QUESTION

A diamond p-i-n diode at 300 K carries a reverse voltage V = 0.8 V_B, where V_B is its breakdown voltage. Electrons and holes have equal ionisation coefficients, α = β = A Eⁿ. Predict the sign and size of the change in the avalanche multiplication M, first by reasoning and then by calculation, when one condition is changed:

(a) V is multiplied by 1.05.
(b) The i-layer thickness W is multiplied by 1.1 at unchanged V.
(c) The i-layer acquires a uniform net fixed charge of density qN at unchanged V and W.
(d) The i-layer is replaced by a uniformly doped, non-punch-through layer with the same V_B, at unchanged V.

Data. The static dielectric constant of diamond is ε_r = 5.7 (compiled value, Ioffe Institute). The assumed model parameters are n = 7, W = 5 µm, V_B = 2000 V and, for (c), N = 10¹⁶ cm⁻³. The values of M below therefore belong to this model.

Conventions. V is the total potential drop across the depleted layer, applied plus built-in. E is the magnitude of the field, q the elementary charge and ε = ε_r ε₀. The coefficients depend on the local field alone, mobile carriers do not alter the field, and the heavily doped contacts take up no voltage.

SOLUTION

1. Starting point (5 marks)

Let electrons drift towards +x and holes towards −x, and let j_n and j_p be the magnitudes of their current densities. In the steady state j = j_n + j_p is independent of x. With equal coefficients,

dj_n/dx = α j_n + α j_p = α j.

Electrons of current density j₀ enter at x = 0 and no holes enter at x = W, so j_n(0) = j₀ and j_n(W) = j. Integration gives j − j₀ = j I, hence

M = j/j₀ = 1/(1 − I), with I = ∫ α dx over the depleted layer.

Breakdown is the condition I = 1.

In the uncharged i-layer the field is V/W everywhere, so

I = A (V/W)ⁿ W = (V/V_B)ⁿ.

The Miller exponent m, defined by M = 1/[1 − (V/V_B)^m], is therefore m = n for this diode. At the operating point I = 0.210 and M = 1.27.

2. A rule for predicting the size (3 marks)

Let a change multiply I by r, with the new value still below 1. Write u = ln I. Then ln M = −ln(1 − eᵘ), whose slope with respect to u is

I/(1 − I) = M − 1.

This slope grows with u, so the curve lies above its tangent. The new multiplication M′ obeys

M′ > M r^(M−1) for r ≠ 1.

The right-hand side serves as the estimate in each part. It is a lower bound: it understates a rise and overstates a fall.

3. Part (a): higher voltage (3 marks)

Reasoning. The width is fixed, so the field rises in proportion to V and I rises as Vⁿ. M must increase. The factor is r = 1.05ⁿ = 1.41, and the estimate is M′ ≈ 1.39.

Calculation. M′ = 1/(1 − r I) = 1.42, a rise of 12.1 percent.

4. Part (b): thicker i-layer (4 marks)

Reasoning. Two effects compete. The path for ionisation lengthens as W, but the field falls as 1/W and α falls as W⁻ⁿ. Together I ∝ W^(1−n), and for n > 1 the field wins: M must decrease. The factor is r = 1.1^(1−n) = 0.564, and the estimate is M′ ≈ 1.09.

Calculation. M′ = 1.13, a fall of 10.4 percent.

Check through the breakdown voltage. The condition A V_Bⁿ W^(1−n) = 1 gives V_B ∝ W^((n−1)/n), so V_B rises to 2170 V. Inserting this value in M = 1/[1 − (V/V_B)ⁿ] returns the same M′. If V were also raised to 0.8 of the new V_B, M would return to 1.27.

5. Part (c): fixed charge in the i-layer (5 marks)

Reasoning. The charge tilts the field, while V and W fix its mean at V/W. Because Eⁿ is convex for n > 1, the high-field half gains more ionisation than the low-field half loses. M must increase, for positive and negative charge alike.

Poisson's equation gives a total field change of qNW/ε across the layer. With y running from −1 to 1 across it,

E = (V/W)(1 + δy), δ = qNW²/(2εV) = 0.248.

Since δ < 1, the field reaches through the whole layer. Averaging (1 + δy)ⁿ over y gives

r = [(1 + δ)^(n+1) − (1 − δ)^(n+1)] / [2(n + 1)δ] = 1 + n(n − 1)δ²/6 + …

The first correction is quadratic in N. Its two leading terms give r ≈ 1.43 and the estimate M′ ≈ 1.39.

Calculation. The full expression gives r = 1.46 and M′ = 1.44, a rise of 13.8 percent.

6. Part (d): non-punch-through layer (7 marks)

Reasoning. Both diodes have I = 1 at V_B. When V is lowered from there, the field of the p-i-n diode falls in proportion to V. In the doped layer the depletion width shrinks too, so the peak field falls only as √V. Ionisation is suppressed less, and M at 0.8 V_B must be larger than in the p-i-n diode.

For an abrupt one-sided junction with doping N_D and depletion width w, the field is E = E_m(1 − x/w), with

w = √(2εV/(qN_D)), E_m = √(2qN_D V/ε).

The ionisation integral is

I = A E_mⁿ ∫₀ʷ (1 − x/w)ⁿ dx = A E_mⁿ w/(n + 1).

Here E_mⁿ contributes V^(n/2) and w contributes V^(1/2). With I = 1 at V_B,

I = (V/V_B)^((n+1)/2), so m = (n + 1)/2 = 4.

Relative to the p-i-n diode, r = (V/V_B)^((1−n)/2) = 1.95, and the estimate is M′ ≈ 1.51.

Calculation. M′ = 1.69, a rise of 33.9 percent.

The curve of the doped layer lies above that of the p-i-n diode throughout the plotted range, and the gap widens as V approaches V_B. Plotted is M against V/V_B for the two diodes, with the same V_B and n = 7 held fixed; the vertical line marks the operating point V = 0.8 V_B.

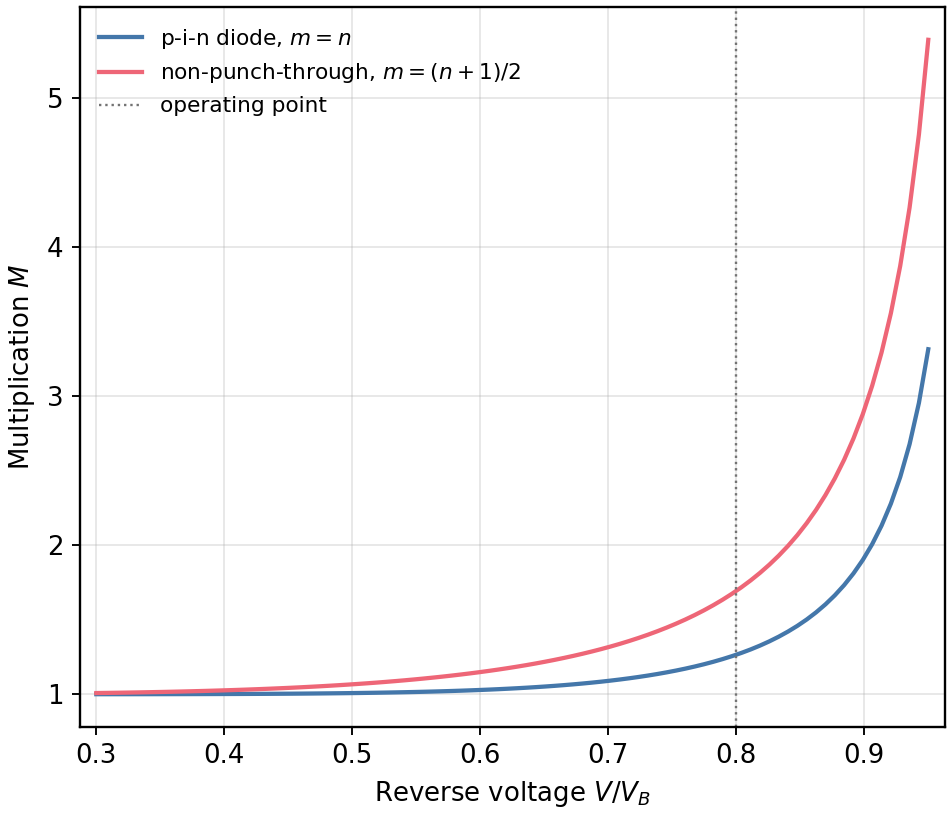

Doping required. At breakdown the width is w_B and E_m = 2V_B/w_B. With the same A = W^(n−1)/V_Bⁿ, the condition I = 1 becomes

(w_B/W)^(n−1) = 2ⁿ/(n + 1).

This gives w_B = 7.94 µm and N_D = 2εV_B/(q w_B²) = 2.00 × 10¹⁶ cm⁻³. The doped layer must be longer than w_B to remain non-punch-through up to breakdown.

7. Summary (3 marks)

Starting value: M = 1.27

(a) higher voltage: estimate 1.39, calculated 1.42, increase
(b) thicker i-layer: estimate 1.09, calculated 1.13, decrease
(c) fixed charge: estimate 1.39, calculated 1.44, increase
(d) non-punch-through layer: estimate 1.51, calculated 1.69, increase

Of these four changes, (d) gives the largest M. It lowers the Miller exponent from n to (n + 1)/2, and for V < V_B and n > 1 a smaller exponent means a larger I at the same V/V_B.